# Finite-basis correction to the energy and pressure in a plane-wave basis

## Statement

A crystal of cell volume $\Omega$ is described by the plane waves whose kinetic energy does not exceed a cutoff $E_c$. Energies are per cell. With $m$ the electron mass, write $C=\hbar^2/2m$ and $k_c=(E_c/C)^{1/2}$. A pressure is minus a volume derivative of the energy, so a cell under positive pressure lowers its energy by expanding.

Let $N$ be the number of plane waves in the basis, averaged over the sampled $\mathbf k$ points with their weights. The **smooth count** is

$$\bar N=\frac{\Omega k_c^3}{6\pi^2}=\frac{\Omega}{6\pi^2}\left(\frac{E_c}{C}\right)^{3/2}.\tag{1}$$

The **effective cutoff** is the cutoff at which the smooth count would equal $N$:

$$E_{\rm eff}=E_c\left(\frac{N}{\bar N}\right)^{2/3}.\tag{2}$$

Let $E$ be the computed energy and $\bar E(\Omega,E_c)$ the smooth energy defined in the premises below. Its two derivatives are written

$$D=\left(\frac{\partial\bar E}{\partial\ln E_c}\right)_\Omega ,\qquad P_c=-\left(\frac{\partial\bar E}{\partial\Omega}\right)_{E_c}.\tag{3}$$

Finally, $P_N$ is the pressure obtained by differentiating $E$ with the set of plane waves held fixed. Three results follow.

**Pressure.** The pressures at fixed cutoff and at fixed basis are related by

$$\boxed{P_c=P_N-\frac{2}{3\Omega}\,D}\tag{4}$$

When $\mathbf k$ is integrated over the Brillouin zone, (4) holds as written. For a finite set of $\mathbf k$ points it holds with $P_c$ and $D$ taken at $E_{\rm eff}$, and therefore at the nominal cutoff to zeroth order in $(N-\bar N)/\bar N$. Since $D\le0$, the **Pulay pressure** $P_{\rm P}=2D/(3\Omega)$ is negative or zero, and $P_N\le P_c$.

**Energy.** For a finite set of $\mathbf k$ points, $E(\Omega)$ at fixed cutoff is a staircase of smooth pieces separated by downward steps. The Francis–Payne corrected energy

$$\boxed{E_{\rm corr}=E+\frac23\,D\,\ln\frac{\bar N}{N}}\tag{5}$$

equals $\bar E(\Omega,E_c)$ up to a term of second order in $\ln(\bar N/N)$.

**Volume.** Let $P_c$ vanish at $\Omega_0$, where the bulk modulus is $B$. To first order in $P_{\rm P}/B$, and for a finite set of $\mathbf k$ points to zeroth order in $(N-\bar N)/\bar N$, the fixed-basis pressure vanishes at the volume $\Omega_N$ given by

$$\frac{\Omega_N-\Omega_0}{\Omega_0}=\frac{P_{\rm P}}{B}\le0 .\tag{6}$$

## Premises

1. **Uniform scaling.** The volume changes by isotropic scaling of the cell. The fractional coordinates of the atoms, the reduced coordinates of the $\mathbf k$ points and their weights $W_{\mathbf k}$ stay fixed. The weights sum to one.

2. **Variational energy.** $E$ is the minimum of an energy functional over orthonormal orbitals in the span of the basis, with fixed occupations. The functional does not contain $E_c$. For a fixed set of plane waves, the minimising coefficients can be chosen differentiable in $\Omega$.

3. **Smoothness.** $\bar E(\Omega,E_c)$ has continuous first and second derivatives. When $\mathbf k$ is integrated over the zone, the computed energy is taken to have this property, and $\bar E=E$.

4. **Counting.** For a finite set of $\mathbf k$ points, the energy depends on the basis through the number of waves. That is, there is a function $\bar E$ as in premise 3, non-increasing in the cutoff, such that

$$E=\bar E(\Omega,E_{\rm eff}).\tag{7}$$

The zone-integrated pressure relation uses premises 1 to 3. The results for a finite set of $\mathbf k$ points use premise 4 as well. For the solvable model given after the proof, the amount by which the smooth energy (19) fails to satisfy (7) is derived to first order.

## Proof

### Step 1. The basis is fixed by the product $\Omega E_c^{3/2}$

The functions $\Omega^{-1/2}e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}$, with $\mathbf G$ a reciprocal lattice vector, are orthonormal over the cell. Expanding an orbital in them with coefficients $c_{\mathbf G}$ turns the one-electron equation into the secular equation

$$\sum_{\mathbf G'}\left[C|\mathbf k+\mathbf G|^2\,\delta_{\mathbf G\mathbf G'}+V_{\mathbf G\mathbf G'}\right]c_{\mathbf G'}=\varepsilon\,c_{\mathbf G}.\tag{8}$$

Here $V_{\mathbf G\mathbf G'}$ is the matrix element of the potential, and both indices are restricted by $|\mathbf k+\mathbf G|\le k_c$.

By premise 1, every length in the cell scales as $\Omega^{1/3}$ and every wave vector as $\Omega^{-1/3}$. Each wave can therefore be labelled by a vector $\mathbf p$ that does not change with volume:

$$\mathbf k+\mathbf G=\Omega^{-1/3}\,\mathbf p .$$

Cubing the cutoff condition and using (1) gives

$$|\mathbf p|^3\le\Omega k_c^3=6\pi^2\bar N .\tag{9}$$

The volume and the cutoff enter (9) through $\bar N$ alone. A path in the $(\Omega,E_c)$ plane along which $\bar N$ is constant keeps the same set of waves at every $\mathbf k$. From (1), $d\ln\bar N=d\ln\Omega+\tfrac32\,d\ln E_c$, so on such a path

$$E_c\propto\Omega^{-2/3},\qquad\left(\frac{\partial\ln E_c}{\partial\Omega}\right)_{\bar N}=-\frac{2}{3\Omega}.\tag{10}$$

Expanding the cell at fixed basis thus lowers the cutoff.

### Step 2. The smooth count is the zone average of the actual count

With $\theta$ the unit step function, the number of waves at one $\mathbf k$ point is

$$N_{\mathbf k}=\sum_{\mathbf G}\theta\!\left(k_c-|\mathbf k+\mathbf G|\right).$$

The Brillouin zone has volume $(2\pi)^3/\Omega$, and its translates by all $\mathbf G$ fill reciprocal space without overlap. The integral over the zone and the sum over $\mathbf G$ therefore combine into one integral over $\mathbf q=\mathbf k+\mathbf G$:

$$\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}N_{\mathbf k}\,d^3k=\frac{\Omega}{(2\pi)^3}\int\theta(k_c-q)\,d^3q=\frac{\Omega}{(2\pi)^3}\,\frac{4\pi k_c^3}{3}=\bar N .$$

Under zone integration, then, $N=\bar N$ and $E_{\rm eff}=E_c$. For a finite set of points, $N=\sum_{\mathbf k}W_{\mathbf k}N_{\mathbf k}$ is a step function of $\bar N$, and the difference $\delta N=N-\bar N$ jumps each time a wave enters the basis.

### Step 3. The sign of $D$

Raise the cutoff at fixed volume. By (9), the new basis contains the old one. Every set of orbitals allowed before is still allowed, and by premise 2 it has the same value of the functional. The minimum over the larger set cannot exceed the minimum over the smaller one, so $E$ is non-increasing in $E_c$.

Under zone integration this gives $D\le0$ directly. For a finite set of points it shows that the computed energies form a non-increasing sequence in $N$. Premise 4 takes the smooth function through them to be non-increasing too, so again $D\le0$.

### Step 4. The derivative at fixed coefficients is $P_N$

Fix the set of labels $\mathbf p$ and write the functional as $\mathcal E(c,\Omega)$, where $c$ collects the real and imaginary parts of all coefficients. With $c(\Omega)$ the minimiser,

$$\frac{dE}{d\Omega}=\left(\frac{\partial\mathcal E}{\partial\Omega}\right)_c+\frac{\partial\mathcal E}{\partial c}\cdot\frac{dc}{d\Omega}.$$

The plane waves are orthonormal at every volume. The orthonormality of orbitals $i$ and $j$ at one $\mathbf k$ point therefore reads $\sum_{\mathbf G}c^*_{i\mathbf G}c_{j\mathbf G}=\delta_{ij}$, which does not contain $\Omega$. Hence $c(\Omega)$ moves on a fixed constraint surface, and $dc/d\Omega$ is tangent to it. At a constrained minimum the gradient of $\mathcal E$ has no tangential component, so the second term vanishes. This is the Hellmann–Feynman theorem for the present problem.

Split the functional into the kinetic energy $T$ and the rest $U$. At fixed coefficients $T$ is a sum of terms proportional to $|\mathbf k+\mathbf G|^2=\Omega^{-2/3}|\mathbf p|^2$, so $\partial T/\partial\Omega=-2T/(3\Omega)$ and

$$P_N=\frac{2T}{3\Omega}-\left(\frac{\partial U}{\partial\Omega}\right)_c .\tag{11}$$

A pressure evaluated from the orbitals of a single calculation by (11) is thus the derivative along the path (10), on which the cutoff changes.

### Step 5. The pressure relation

Take first the zone-integrated energy, $E=\bar E$. By Step 1, holding the basis fixed means holding $\bar N$ fixed. The chain rule gives

$$\left(\frac{\partial\bar E}{\partial\Omega}\right)_{\bar N}=\left(\frac{\partial\bar E}{\partial\Omega}\right)_{E_c}+\left(\frac{\partial\bar E}{\partial\ln E_c}\right)_\Omega\left(\frac{\partial\ln E_c}{\partial\Omega}\right)_{\bar N}.$$

The left side is $-P_N$. Inserting (3) and (10) on the right gives

$$-P_N=-P_c-\frac{2}{3\Omega}\,D ,$$

which is (4).

For a finite set of points, combine (1) and (2) into

$$E_{\rm eff}=C\left(\frac{6\pi^2N}{\Omega}\right)^{2/3}.$$

At fixed basis $N$ is constant, so $E_{\rm eff}\propto\Omega^{-2/3}$. The same chain rule applied to (7) gives

$$P_N=P_c(\Omega,E_{\rm eff})+\frac{2}{3\Omega}\,D(\Omega,E_{\rm eff}).\tag{12}$$

By (2) and premise 3, replacing $E_{\rm eff}$ by $E_c$ changes the right side by a term of first order in $\delta N/\bar N$. This proves the statement on the pressure.

To compare both pressures with the complete-basis limit, let $E_\infty(\Omega)$ and $P_\infty=-dE_\infty/d\Omega$ be the energy and pressure in that limit. Define the basis error $\Delta=\bar E-E_\infty$. Differentiating it at fixed cutoff and using (4) gives

$$P_c-P_\infty=-\left(\frac{\partial\Delta}{\partial\Omega}\right)_{E_c},\qquad P_N-P_\infty=-\left(\frac{\partial\Delta}{\partial\Omega}\right)_{E_c}+P_{\rm P}.\tag{13}$$

If the basis error at fixed cutoff does not depend on the volume, then $P_c=P_\infty$ whatever the size of $\Delta$, while $P_N$ is in error by the whole Pulay pressure.

### Step 6. The staircase

Let the volume grow at fixed cutoff with a finite set of $\mathbf k$ points. By (9), the wave with label $\mathbf p$ enters the basis at $\Omega=|\mathbf p|^3/k_c^3$, and no wave leaves. A bounded volume interval contains a finite number of such entry volumes $\Omega_j$.

Between two of them the basis is fixed, so $E$ is smooth and has slope $-P_N$. At $\Omega_j$ the basis grows at a given volume, so by Step 3 the energy changes by a step $\Delta E_j\le0$. Adding the smooth pieces and the steps between two volumes $\Omega'$ and $\Omega''$ gives

$$E(\Omega'')-E(\Omega')=-\int_{\Omega'}^{\Omega''}P_N\,d\Omega+\sum_j\Delta E_j .\tag{14}$$

Minus the integral of the pressure (11) therefore differs from the change in the computed energy by the sum of the steps.

### Step 7. The energy correction

By (2), the logarithmic distance from the effective to the nominal cutoff is

$$\lambda=\ln\frac{E_c}{E_{\rm eff}}=\frac23\ln\frac{\bar N}{N}.$$

Expand the right side of (7) in the variable $\ln E_c$ about the nominal cutoff. Taylor's theorem with the Lagrange remainder, which premise 3 permits, gives

$$E=\bar E(\Omega,E_c)-D\lambda+\tfrac12D'\lambda^2 .$$

Here $D$ is taken at $E_c$, and $D'=\partial D/\partial\ln E_c$ is taken at some cutoff between $E_{\rm eff}$ and $E_c$. Solving for the smooth energy gives

$$\bar E(\Omega,E_c)=E+\frac23D\ln\frac{\bar N}{N}-\frac29D'\left(\ln\frac{\bar N}{N}\right)^2.\tag{15}$$

The first two terms are $E_{\rm corr}$, which proves the statement on the energy. A basis with fewer waves than the smooth count has $\ln(\bar N/N)>0$, and for $D<0$ the correction lowers its energy.

The corrections to the energy and to the pressure agree with each other. Between steps $N$ is constant and $\bar N\propto\Omega$, so differentiating (5) at fixed cutoff gives

$$-\frac{dE_{\rm corr}}{d\Omega}=P_N-\frac{2D}{3\Omega}-\frac23\,\frac{\partial D}{\partial\Omega}\ln\frac{\bar N}{N}.$$

To zeroth order in $\ln(\bar N/N)$ this is (4). At a step where the count rises from $N_-$ to $N_+$, the correction term changes by $-\tfrac23D\ln(N_+/N_-)$. By (15), this cancels $\Delta E_j$ to first order. The one logarithm thus removes the steps and changes the slope of each smooth piece from $-P_N$ to $-P_c$.

The coefficient $D$ follows from two calculations at one volume, with counts $N_1\ne N_2$ and energies $E_1$, $E_2$. Their effective cutoffs differ in logarithm by $\tfrac23\ln(N_2/N_1)$. By (7) and the mean value theorem,

$$D=\frac32\,\frac{E_2-E_1}{\ln(N_2/N_1)}$$

at some cutoff between the two effective cutoffs.

### Step 8. The shift of the equilibrium volume

The bulk modulus is $B=-\Omega\,\partial P_c/\partial\Omega$ at $\Omega_0$, and is taken to be positive. To first order in the change of volume,

$$P_c=-B\,\frac{\Omega-\Omega_0}{\Omega_0}.$$

By (4), the condition $P_N=0$ is the same as $P_c=-P_{\rm P}$. For a finite set of $\mathbf k$ points this holds at the nominal cutoff to zeroth order in $\delta N/\bar N$. The variation of $P_{\rm P}$ between $\Omega_0$ and $\Omega_N$ is a product of two first-order quantities, so $P_{\rm P}$ may be taken at $\Omega_0$. Equating the two expressions for $P_c$ gives (6). Since lengths scale as $\Omega^{1/3}$, the relative change of the lattice constant is $P_{\rm P}/(3B)$.

## A solvable model of a closed p shell

### Secular equation

Consider a cubic Bravais lattice with one site per cell, sampled at $\mathbf k=0$. Each site carries an attractive separable potential in the three p channels:

$$V_{\mathbf G\mathbf G'}=-\frac{3Cw}{\Omega}\,\mathbf G\cdot\mathbf G'\;e^{-\sigma^2(G^2+G'^2)/2}.\tag{16}$$

The range $\sigma$ is a length and the strength $w$ is a volume. Both are independent of $\Omega$, and the factor $1/\Omega$ comes from the normalisation of the plane waves.

For a state of negative energy write $\varepsilon=-C\kappa^2$, and define the vector $\mathbf b=\sum_{\mathbf G}\mathbf G\,e^{-\sigma^2G^2/2}c_{\mathbf G}$. Equation (8) becomes

$$c_{\mathbf G}=\frac{3w}{\Omega}\,\frac{e^{-\sigma^2G^2/2}}{G^2+\kappa^2}\;\mathbf G\cdot\mathbf b .$$

A nonzero solution requires $\mathbf b\neq0$. Substituting the coefficients into the definition of $\mathbf b$ gives

$$\mathbf b=\frac{3w}{\Omega}\sum_{G\le k_c}\frac{e^{-\sigma^2G^2}}{G^2+\kappa^2}\,\mathbf G\,(\mathbf G\cdot\mathbf b).$$

By cubic symmetry, the sum of $G_\alpha G_\beta$ over a shell of equal $G$ is $\delta_{\alpha\beta}/3$ times the sum of $G^2$. The vector $\mathbf b$ then drops out, leaving

$$\frac1w=\Psi_N\equiv\frac1\Omega\sum_{G\le k_c}f(G),\qquad f(q)=\frac{q^2e^{-\sigma^2q^2}}{q^2+\kappa^2}.\tag{17}$$

The sum decreases with $\kappa^2$, so (17) has at most one root with $\kappa^2>0$. When it exists, the three independent directions of $\mathbf b$ give a triplet, and this is the lowest level. Six non-interacting electrons fill it, so $E=-6C\kappa^2$.

Differentiating (17) at a fixed set of waves gives $-A_N\,d\kappa^2+(\partial\Psi_N/\partial\Omega)\,d\Omega=0$, where $A_N=-\partial\Psi_N/\partial\kappa^2$. Hence

$$P_N=\frac{6C}{A_N}\,\frac{\partial\Psi_N}{\partial\Omega},\tag{18}$$

with the derivative taken at fixed $\kappa$ and with $G\propto\Omega^{-1/3}$. Extending the sum to all $\mathbf G$ defines $\Psi_\infty$, and (17) and (18) then give $E_\infty$ and $P_\infty$.

### Smooth energy

The smooth energy of the model is defined by spreading the omitted waves with the density $d\bar N/dq=\Omega q^2/2\pi^2$ that follows from (1). Thus $\bar E=-6C\kappa^2$, with $\kappa$ the root of

$$\frac1w=\Phi\equiv\Psi_\infty-\frac{1}{2\pi^2}\int_{k_c}^\infty q^2f(q)\,dq .\tag{19}$$

Let $A=-\partial\Phi/\partial\kappa^2$, taken to be positive. Since $d\ln k_c=\tfrac12\,d\ln E_c$, a change of cutoff at fixed volume obeys

$$A\,d\kappa^2=\frac{k_c^3f(k_c)}{4\pi^2}\,d\ln E_c .$$

By (1), $k_c^3/4\pi^2=3\bar N/2\Omega$. The integral in (19) does not contain the volume explicitly. The two derivatives (3) are therefore

$$D=-\frac{9C\,\bar Nf(k_c)}{\Omega A},\qquad P_c=\frac{6C}{A}\,\frac{\partial\Psi_\infty}{\partial\Omega}.\tag{20}$$

### Departure of the smooth energy (19) from (7)

Let $\delta N(q)$ be the actual minus the smooth number of waves inside a sphere of radius $q$. The sum over the omitted waves is an integral of $f$ against the actual count. Split that count into $\bar N$ and $\delta N$, and integrate the second part by parts. The Gaussian in $f$ removes the boundary term at infinity, so

$$\sum_{G>k_c}f(G)=\frac{\Omega}{2\pi^2}\int_{k_c}^\infty q^2f\,dq-f(k_c)\,\delta N(k_c)-\int_{k_c}^\infty\delta N(q)\,f'(q)\,dq .$$

The weight $-f'(q)/f(k_c)$ integrates to one over $q>k_c$. It defines an average of the count error beyond the cutoff,

$$\langle\delta N\rangle=-\frac{1}{f(k_c)}\int_{k_c}^\infty\delta N(q)\,f'(q)\,dq .$$

Subtracting the omitted waves from $\Psi_\infty$, and writing $\delta N$ for $\delta N(k_c)$, gives

$$\Psi_N=\Phi+\frac{f(k_c)}{\Omega}\left(\delta N-\langle\delta N\rangle\right).$$

To first order, the last term shifts $\kappa^2$ from the root of (19) by $f(k_c)(\delta N-\langle\delta N\rangle)/(\Omega A)$. Multiplying by $-6C$ and using (20) gives

$$E-\bar E=\frac23\,D\,\frac{\delta N-\langle\delta N\rangle}{\bar N}.\tag{21}$$

To first order $\ln(\bar N/N)=-\delta N/\bar N$, so the correction (5) cancels the term in $\delta N$ and leaves

$$E_{\rm corr}-\bar E=-\frac23\,D\,\frac{\langle\delta N\rangle}{\bar N}.\tag{22}$$

This remainder is the first-order amount by which the smooth energy (19) fails to satisfy (7). It is an integral over the count error, so it is continuous in $\Omega$ and $E_c$ even where $\delta N$ jumps. In the model, the correction therefore removes the steps to first order and leaves a continuous remainder.

## Numerical illustration: an under-converged O 2p shell in a model of MgO

The oxygen sites of rock-salt MgO form a face-centred cubic lattice with $\Omega=a^3/4$. Its reciprocal vectors are $(2\pi/a)(n_1,n_2,n_3)$, with the integers all even or all odd. Shells are labelled by $s=n_1^2+n_2^2+n_3^2$.

The O 2p shell is represented by (16) with three assumed parameters:

- a lattice constant $a$ = 4.2 Å;
- a range $\sigma$ = 0.25 Å;
- a binding energy $C\kappa_0^2$ = 10 eV for an isolated site in a complete basis.

For an isolated site the sum in (17) becomes an integral, $1/w=(2\pi^2)^{-1}\int_0^\infty q^2f\,dq$ at $\kappa=\kappa_0$, which gives $w$ = 0.839 Å³. All results below belong to this model. The cutoff is $E_c$ = 600 eV, and the sums for $\Psi_\infty$ are carried to $s$ = 163.

**Basis error.** At the assumed lattice constant the cell volume is 18.52 Å³. The basis holds $N$ = 609 waves, against a smooth count of 618.1. Equations (17) and (19) give a basis error $\Delta$ = 102 meV per cell, and (20) gives $D$ = −0.958 eV.

**Energy.** The table follows the energy through five lattice constants at the same cutoff. The last shell in the basis is $s=67$ in the first row, $s=68$ in the next two and $s=72$ in the last two.

| $a$ (Å) | $N$ | $\bar N$ | $E-\bar E$ (meV) | $\tfrac23D\ln(\bar N/N)$ (meV) | $E_{\rm corr}-\bar E$ (meV) |
|---|---|---|---|---|---|
| 4.10 | 561 | 575.0 | 11.5 | -15.8 | -4.4 |
| 4.15 | 609 | 596.3 | -17.1 | 13.5 | -3.7 |
| 4.20 | 609 | 618.1 | 4.7 | -9.5 | -4.8 |
| 4.25 | 645 | 640.5 | -5.3 | 4.5 | -0.8 |
| 4.30 | 645 | 663.3 | 18.3 | -17.8 | 0.5 |

The correction reduces the root-mean-square deviation from $\bar E$ by more than half, from 12.7 meV to 3.4 meV. In the middle row $\langle\delta N\rangle$ = -4.6, for which the first-order formula (22) gives a remainder of -4.8 meV.

The shell $s=72$ enters at $a$ = 4.248 Å and adds 36 waves. There $E$ has a step of -35.8 meV. The step in $E_{\rm corr}$ is 0.74 meV, less than a twentieth of that in magnitude.

The five computed deviations $E-\bar E$ are compared in the figure with the sawtooth $-\tfrac23D\ln(\bar N/N)$ that (5) subtracts, drawn at $E_c$ = 600 eV with $D$ held at −0.958 eV. The sawtooth rises while the basis is fixed and drops where a shell enters, and the uncorrected energies follow it to within a few meV. The corrected energies keep only this remainder, which (22) gives to first order.

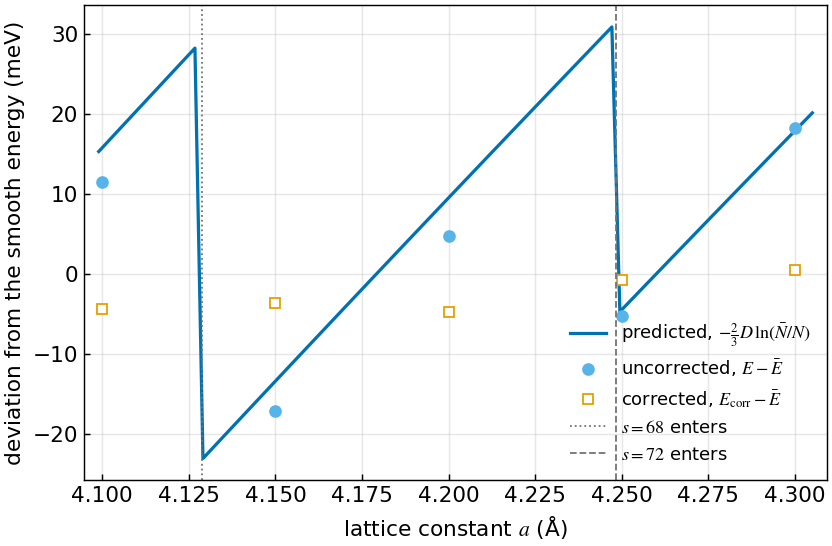

**Pressure.** At the assumed lattice constant the Pulay pressure is $P_{\rm P}$ = -5.52 GPa. Equations (18), (4) and (20) give the following deviations from the complete-basis pressure.

| Pressure | Deviation from $P_\infty$ (GPa) |
|---|---|
| Fixed basis, $P_N$ | -5.71 |
| Corrected at the nominal cutoff, $P_N-2D/(3\Omega)$ | -0.19 |
| Smooth energy at fixed cutoff, $P_c$ | 0.07 |

The correction leaves less than a tenth of the error of $P_N$. The last row is the term $-(\partial\Delta/\partial\Omega)_{E_c}$ of (13), and its magnitude is less than a tenth of that of the Pulay pressure.

**Volume.** A term in the energy that depends on $\Omega$ but not on the basis shifts all the pressures equally and leaves $D$ and both tables unchanged. Choose such a term so that $P_c$ vanishes at the assumed lattice constant, with the bulk modulus of MgO.

An isotropic strain $e$ of a cubic crystal produces a stress $(C_{11}+2C_{12})e$ and a relative volume change $3e$, so $B=(C_{11}+2C_{12})/3$. The compiled elastic constants $C_{11}$ = 306 GPa and $C_{12}$ = 95 GPa (Råsander, 2015) give $B$ = 165 GPa. By (6), relaxing the model to $P_N=0$ instead of $P_c=0$ makes the cell volume smaller by 3.3 % and the lattice constant smaller by 1.1 %, to first order in $P_{\rm P}/B$ and to zeroth order in the count error.